Margin comments on the tanh mass kink

Premises. Model a magnetic domain wall on a surface such as Cr-doped Bi₂Te₃ by one Dirac cone of noninteracting electrons with velocity v and mass energy M tanh(x/w), where M, w > 0. With wave number k along the wall and spin axes chosen so that the mass multiplies σx,

H = ħv(−iσy d/dx + σx W + σz k), W = tanh(x/w)/ℓ, ℓ = ħv/M.

Then (H/ħv)² = k² + diag(A†A, AA†), with A = d/dx + W.

Dimensions. The parameters supply two lengths, so at k = 0 the ratios E/M are functions of ν = w/ℓ.

The ladder. Put s = x/w and a(ν) = wA = d/ds + ν tanh s. The partners a†a and aa† equal −d²/ds² + ν² − ν(ν ± 1) sech²s, respectively. Hence shape invariance:

a(ν)a†(ν) = a†(ν−1)a(ν−1) + 2ν − 1.

After n steps the shifts sum to n(2ν − n), and the ground state (sech s)^(ν−n) is normalizable for n < ν. The bound branches with integer 1 ≤ n < ν are

E = ±√(Eₙ² + (ħvk)²), Eₙ = (ħv/w)√(n(2ν − n)).

The level n = 0 occurs once, because its would-be partner (cosh s)^ν diverges. It disperses chirally, E = ħvk, and is the sole bound branch for ν ≤ 1.

The plot below shows Eₙ/M at k = 0 against ν for n = 0 to 5, with each level drawn along the gap edge E = M where it is not yet bound. Level n ≥ 1 leaves the edge tangentially at ν = n and sinks as the wall widens, while the chiral level stays at zero. The vertical line marks the wide wall evaluated at the end, ν = 5.70, where level 5 is barely bound.

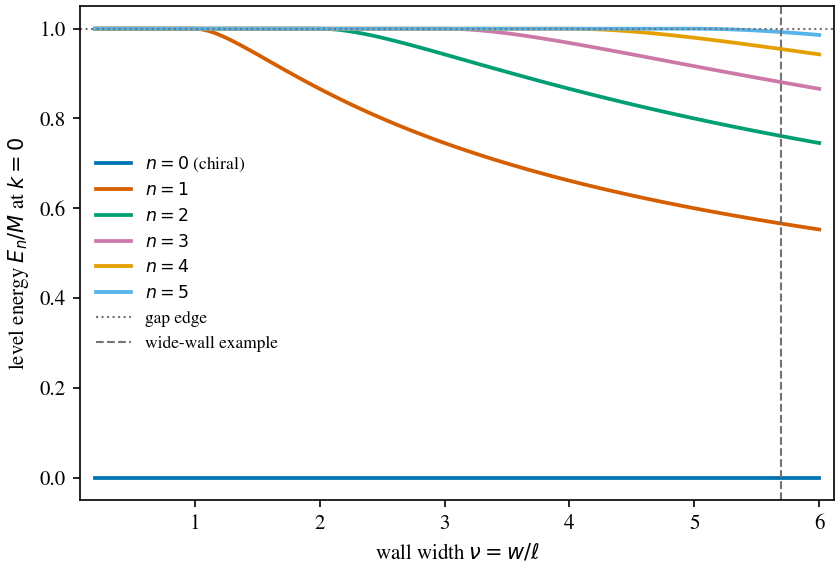

Size of the chiral mode. Its density gives ∫exp(ts)(sech s)^(2ν) ds ∝ Γ(ν + t/2)Γ(ν − t/2). Two logarithmic derivatives at t = 0 yield ⟨x²⟩ = w²ψ′(ν)/2, with ψ′ the trigamma function. Expanding,

ν ≪ 1: ⟨x²⟩ ≈ (ℓ²/2)(1 + π²ν²/6),
ν ≫ 1: ⟨x²⟩ ≈ (wℓ/2)(1 + 1/(2ν)).

The leading terms cross at ν = 1.

Deep and shallow levels. For n ≪ ν,

Eₙ ≈ ε√n (1 − n/(4ν)), ε = √(2Mħv/w),

so deep levels scale as 1/√w. Near the gap edge put δ = 1 − n/ν ≪ 1. Then Eₙ = M√(1 − δ²) gives M − Eₙ ≈ (Mδ²/2)(1 + δ²/4). The amplitude's decay length w/(ν − n) diverges at threshold.

Reflection. Continuum states have E² = M² + (ħv)²(k² + q²), with asymptotic wave number q > 0 across the wall. Eliminating the lower component makes the Dirac current proportional to the upper component's Schrödinger current, so the Pöschl–Teller reflection probability applies:

R = sin²(πν)/[sin²(πν) + sinh²(πqw)].

It vanishes at integer ν. Its limits are

ν ≪ 1, qw ≪ 1: R ≈ [1 − (πqw)²/3]/(1 + q²ℓ²),
qw ≫ 1: R ≈ 4 sin²(πν) exp(−2πqw).

For noninteger ν, R falls from 1 at threshold to 1/2 at sinh(πqw) = |sin πν|, so this crossover has qw ≤ 0.281.

Numbers for a wide wall. Assume v = 4 × 10⁵ m/s, M = 30 meV and w = 50 nm. The model then has crossover width ℓ = 8.78 nm and ν = 5.70, binding n = 0 to 5.

The chiral mode's rms width is 15.5 nm, against the leading estimate √(wℓ/2) = 14.8 nm. The first level is E₁ = 16.98 meV; ε gives 17.77 meV, and the corrected expansion 16.99 meV. Level 5 is bound by 0.23 meV and decays over 72 nm. At k = 0, reflection drops to 1/2 at 0.026 meV above the gap edge. The neighbouring reflectionless widths are 5ℓ = 43.9 nm and 6ℓ = 52.7 nm.